# Propulsion speed of a droplet under a pre-pulse pressure

**Model and conventions.** A spherical drop of radius $R$, uniform density $\rho$ and mass $m=\tfrac43\pi R^3\rho$ is at rest. The laser beam travels along $+z$. The polar angle $\theta$ is measured from the pole that faces the laser, so the outward normal $\mathbf n$ obeys $\mathbf n\cdot\mathbf e_z=-\cos\theta$. The lit hemisphere is $0\le\theta\le\pi/2$. Write $\mu=\cos\theta$.

The plasma acts on the drop through a normal pressure $p(\theta,t)$, symmetric about the axis. During the pulse the mass and the spherical shape are taken as fixed, and the pressure pattern moves with the drop. Speeds are those gained along $+z$.

## Problem 1. Axial force from a pressure pattern

Find the force along $+z$ for any $p(\theta)$. Show that a pressure uniform over the whole sphere gives none.

**Solution.** A surface element $dA$ feels the force $-p\,\mathbf n\,dA$. Its $z$ component is

$$dF=-p\,\mathbf n\cdot\mathbf e_z\,dA=p\cos\theta\,dA .$$

The ring between $\theta$ and $\theta+d\theta$ has area $2\pi R^2\sin\theta\,d\theta$. With $d\mu=-\sin\theta\,d\theta$,

$$F=2\pi R^2\int_0^{\pi}p\cos\theta\sin\theta\,d\theta
=2\pi R^2\int_{-1}^{1}p\,\mu\,d\mu .$$

The transverse components cancel around each ring.

For constant $p$ the integrand is odd in $\mu$, so $F=0$. A uniform ambient pressure and the capillary pressure of a sphere therefore drop out. From here on, $p$ is the plasma pressure, set to zero on the dark hemisphere.

## Problem 2. Two patterns on the lit hemisphere

Evaluate $F$ for (a) $p=p_0$ and (b) $p=p_0\cos\theta$, both on the lit hemisphere. Confirm (a) without the integral.

**Solution.** (a) Uniform pressure:

$$F_{\rm uni}=2\pi R^2p_0\int_0^1\mu\,d\mu=\pi R^2p_0 .$$

Check: the factor $\cos\theta\,dA$ is the area of the element projected on a plane normal to the beam. The hemisphere projects onto a disc of area $\pi R^2$, which gives the same force.

(b) Cosine pressure. One cosine comes from the pattern, the other from the projection:

$$F_{\cos}=2\pi R^2p_0\int_0^1\mu^2\,d\mu=\frac{2\pi}{3}R^2p_0 .$$

At equal peak pressure, $F_{\cos}/F_{\rm uni}=2/3$.

## Problem 3. From force to speed

The pressure is switched on at $t=0$, stays constant, and is switched off at $t=\tau$. Find the speed $U$ of the centre of mass for both patterns. Then replace the rectangular pulse by a general one.

**Solution.** The centre of mass obeys $m\,dV/dt=F$, whatever the flow inside the drop. With $F$ constant over $\tau$,

$$U=\frac{F\tau}{m}=\frac{3F\tau}{4\pi R^3\rho}.$$

Insert the two forces:

$$\boxed{U_{\cos}=\frac{p_0\tau}{2\rho R}},\qquad
\boxed{U_{\rm uni}=\frac{3p_0\tau}{4\rho R}} .$$

Units: $p_0\tau$ is momentum per area and $\rho R$ is mass per area, so the quotient is a speed. The force grows as $R^2$ and the mass as $R^3$. At fixed $p_0$ and $\tau$ the speed thus falls as $1/R$.

For a pulse $p(\theta,t)=p_0f(\theta)g(t)$ with peak value $g=1$, the momentum is the time integral of the force. Both formulas hold with

$$\tau=\int_{-\infty}^{\infty}g(t)\,dt .$$

For a Gaussian $g=\exp(-4\ln2\;t^2/w^2)$ of full width $w$ at half maximum,

$$\tau=w\sqrt{\frac{\pi}{4\ln 2}}=1.064\,w .$$

## Problem 4. How the pattern matters

Take $p=p_0\cos^n\theta$ on the lit hemisphere, with $n\ge0$. Find $U$. Compare the cases $n=0$ and $n=1$ first at equal peak pressure, then at equal integrated pressure $N=\int p\,dA$.

**Solution.** The force is

$$F_n=2\pi R^2p_0\int_0^1\mu^{n+1}d\mu=\frac{2\pi R^2p_0}{n+2},$$

and division by the mass gives

$$U_n=\frac{3}{2(n+2)}\,\frac{p_0\tau}{\rho R}.$$

The values $n=0$ and $n=1$ return the two boxed results. At equal $p_0$ the speed falls as $n$ rises, because the pressure away from the pole is reduced.

The integrated pressure is

$$N=2\pi R^2p_0\int_0^1\mu^n\,d\mu=\frac{2\pi R^2p_0}{n+1},
\qquad \frac{F_n}{N}=\frac{n+1}{n+2}.$$

This fraction is $1/2$ for the uniform pattern and $2/3$ for the cosine. At equal $N$ the cosine pattern therefore gives a speed larger by the factor $4/3$: more of its load sits near the pole, where the push points along the beam. The order of the two patterns thus depends on what is held fixed.

From a common value at $n=0$ the two curves separate, one falling with $n$ at equal peak pressure and the other rising at equal integrated pressure. Each shows the speed for the pattern $\cos^n\theta$ divided by that for the uniform pattern, with $\tau$, $\rho$ and $R$ held fixed. At $n=1$ they pass through the ratios $2/3$ and $4/3$ found above.

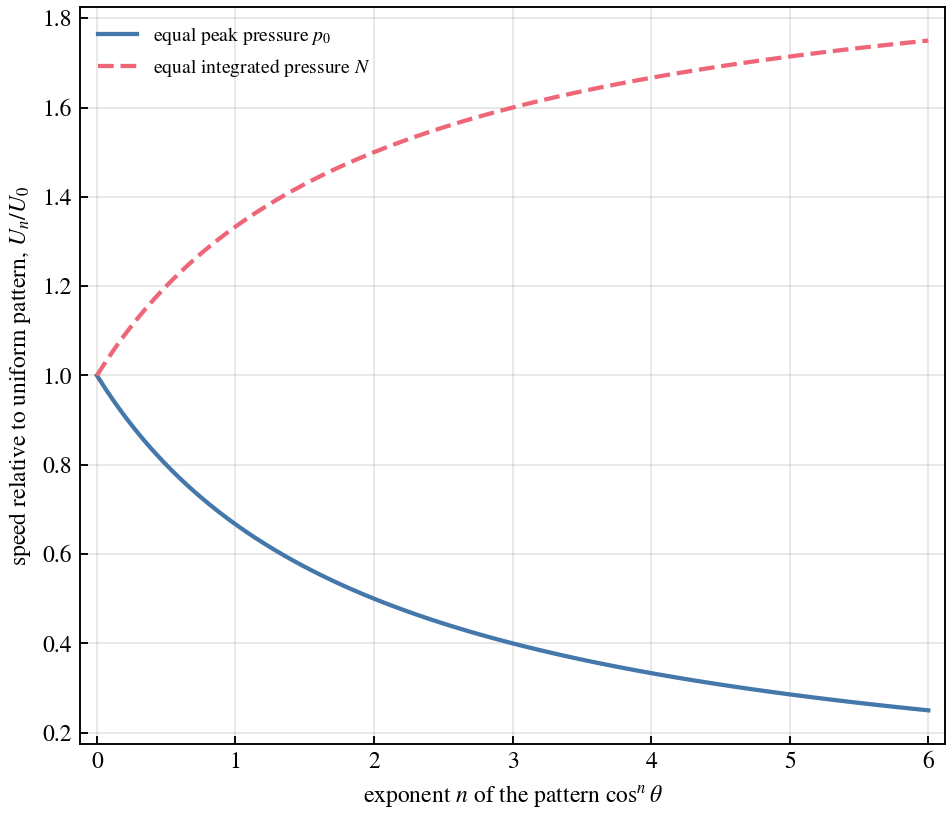

## Problem 5. The same speed from the flow inside

Let the drop now be incompressible and inviscid, and let the pulse be short enough that the convective term in Euler's equation can be dropped. Find the flow just after the pulse and recover $U$.

**Solution.** Define the pressure impulse $\Pi=\int p\,dt$ inside the drop. Integrating $\rho\,\partial_t\mathbf u=-\nabla p$ over the pulse gives

$$\mathbf u=-\frac{1}{\rho}\nabla\Pi .$$

Incompressibility, $\nabla\cdot\mathbf u=0$, makes $\Pi$ harmonic. On the surface it equals $p_0\tau f(\theta)$. The solution regular at the centre is

$$\Pi=p_0\tau\sum_{l=0}^\infty a_l\left(\frac rR\right)^lP_l(\mu),\qquad
a_l=\frac{2l+1}{2}\int_0^1 f\,P_l(\mu)\,d\mu .$$

The term $l=0$ is constant and drives no flow. In the term $l=1$, $r\mu=-z$ with the origin at the centre, so

$$\Pi_1=-\frac{a_1p_0\tau}{R}\,z,\qquad
\mathbf u_1=\frac{a_1p_0\tau}{\rho R}\,\mathbf e_z .$$

This is a uniform translation. For $l\ge2$ the Cartesian components of $\nabla\Pi_l$ are harmonic and vanish at the centre. By the mean-value theorem their average over the sphere is zero, so these terms carry no net momentum.

The speed follows from $a_1$:

$$f=\mu:\ a_1=\frac32\int_0^1\mu^2d\mu=\frac12;\qquad
f=1:\ a_1=\frac32\int_0^1\mu\,d\mu=\frac34 .$$

Both agree with Problem 3. Propulsion is the $l=1$ part of the pressure pattern; the terms $l\ge2$ deform the drop.

## Problem 6. Flattening that accompanies the push

For the cosine pattern, find the surface velocity of the $l=2$ term in the flow of Problem 5. Compare its kinetic energy with that of the translation.

**Solution.** With $P_2=(3\mu^2-1)/2$,

$$a_2=\frac52\int_0^1\mu\,\frac{3\mu^2-1}{2}\,d\mu=\frac5{16}.$$

The radial velocity at $r=R$ is

$$u_{r,2}=-\frac{2a_2p_0\tau}{\rho R}P_2(\mu)=-\frac54\,U_{\cos}\,P_2(\mu).$$

At both poles $P_2=1$, and the surface moves inward at $\tfrac54U_{\cos}$. At the equator $P_2=-\tfrac12$, and it moves outward at $\tfrac58U_{\cos}$. This term flattens the drop along the beam.

For the energy, let $s$ be the distance from the centre along the axis and $w_\perp$ the distance from the axis. Then $r^2P_2=s^2-w_\perp^2/2$, and the squared gradient of this function is

$$4s^2+w_\perp^2=r^2(1+3\mu^2).$$

The kinetic energy is

$$E_2=\frac{1}{2\rho}\left(\frac{5p_0\tau}{16R^2}\right)^2
2\pi\int_0^R r^4dr\int_{-1}^1(1+3\mu^2)\,d\mu
=\frac{5\pi}{64}\,\frac{p_0^2\tau^2R}{\rho}.$$

The translation has

$$E_1=\frac12mU_{\cos}^2=\frac{\pi}{6}\,\frac{p_0^2\tau^2R}{\rho},
\qquad \frac{E_2}{E_1}=\frac{15}{32}.$$

In this model the ratio does not depend on pressure, duration, size or density.

## Problem 7. Motion during and after the pulse

For the rectangular cosine pulse, find the position of the centre of mass at a time $t\ge\tau$ after the start of the pulse. Then estimate the shape change during the pulse from the $l=2$ term.

**Solution.** During the pulse the speed is $V(t')=U_{\cos}t'/\tau$. Afterwards the drop drifts freely. Hence

$$z(t)=\int_0^\tau U_{\cos}\frac{t'}{\tau}\,dt'+U_{\cos}(t-\tau)
=U_{\cos}\left(t-\frac\tau2\right).$$

The drop moves as if it had received its full speed at mid-pulse. At $t=\tau$ it has travelled $U_{\cos}\tau/2$.

In the flow of Problem 5, on the undeformed sphere, the $l=2$ velocity also grows in proportion to time. The pole then moves inward, relative to the centre, by

$$\Delta=\frac54U_{\cos}\cdot\frac\tau2,\qquad
\frac{\Delta}{R}=\frac{5p_0\tau^2}{16\rho R^2}.$$

A small $\Delta/R$ means that, as far as this term goes, the fixed-shape premise is consistent with the flow it predicts.

## Problem 8. A tin drop and a nanosecond pre-pulse

A tin drop of diameter 27 µm is hit by an Nd:YAG pre-pulse of 10 ns. Model the drop with an assumed density of 7000 kg/m³. Assume a peak pressure of 10⁹ Pa and a rectangular pressure pulse as long as the laser pulse. Find:

1. the speeds for the uniform and cosine patterns;
2. the change if 10 ns is instead the full width at half maximum of a Gaussian pressure pulse;
3. the motion and the shape change during the rectangular cosine pulse;
4. the position 1 µs after the start of that pulse;
5. the peak pressure that a speed of 100 m/s requires with that pulse.

**Solution.** The radius is $R=$ 13.5 µm and the mass is $m=$ 7.21 × 10⁻¹¹ kg. The laser wavelength does not enter once $p_0$ and $\tau$ are set.

**1. Speeds.** The forces of Problem 2, multiplied by $\tau/m$, give:

| Pattern on lit hemisphere | Force (N) | Speed (m/s) |
|---|---:|---:|
| $p_0$ | 0.573 | 79.4 |
| $p_0\cos\theta$ | 0.382 | 52.9 |

Direct use of the boxed formula for the cosine gives the same speed:

$$U_{\cos}=\frac{p_0\tau}{2\rho R}=52.9\ \text{m/s}.$$

The translational energy is $E_1=$ 1.01 × 10⁻⁷ J. The incompressible model of Problem 6 adds $E_2=$ 4.73 × 10⁻⁸ J in the $l=2$ deformation.

**2. Gaussian pulse.** At the same peak pressure, the effective duration is 10.6 ns. The cosine pattern then gives 56.3 m/s.

**3. During the pulse.** The centre of mass travels $U_{\cos}\tau/2=$ 0.265 µm. The $l=2$ term moves each pole inward by $\Delta/R=$ 0.0245, which is less than $1/20$. For these assumed values, that term leaves the drop close to its initial shape while the pressure acts.

**4. After the pulse.** With free drift,

$$z=U_{\cos}\left(t-\frac\tau2\right)=52.6\ \text{µm}.$$

At this moment the centre of mass is this far downstream of its initial position.

**5. Required pressure.** Solving the cosine formula for the pressure,

$$p_0=\frac{2\rho RU}{\tau}=1.89 × 10⁹\ \text{Pa}.$$

The uniform pattern needs $2/3$ of this, 1.26 × 10⁹ Pa.

These numbers belong to the model drop with the assumed density and pressure. At fixed density, size and duration, the speed is proportional to $p_0$.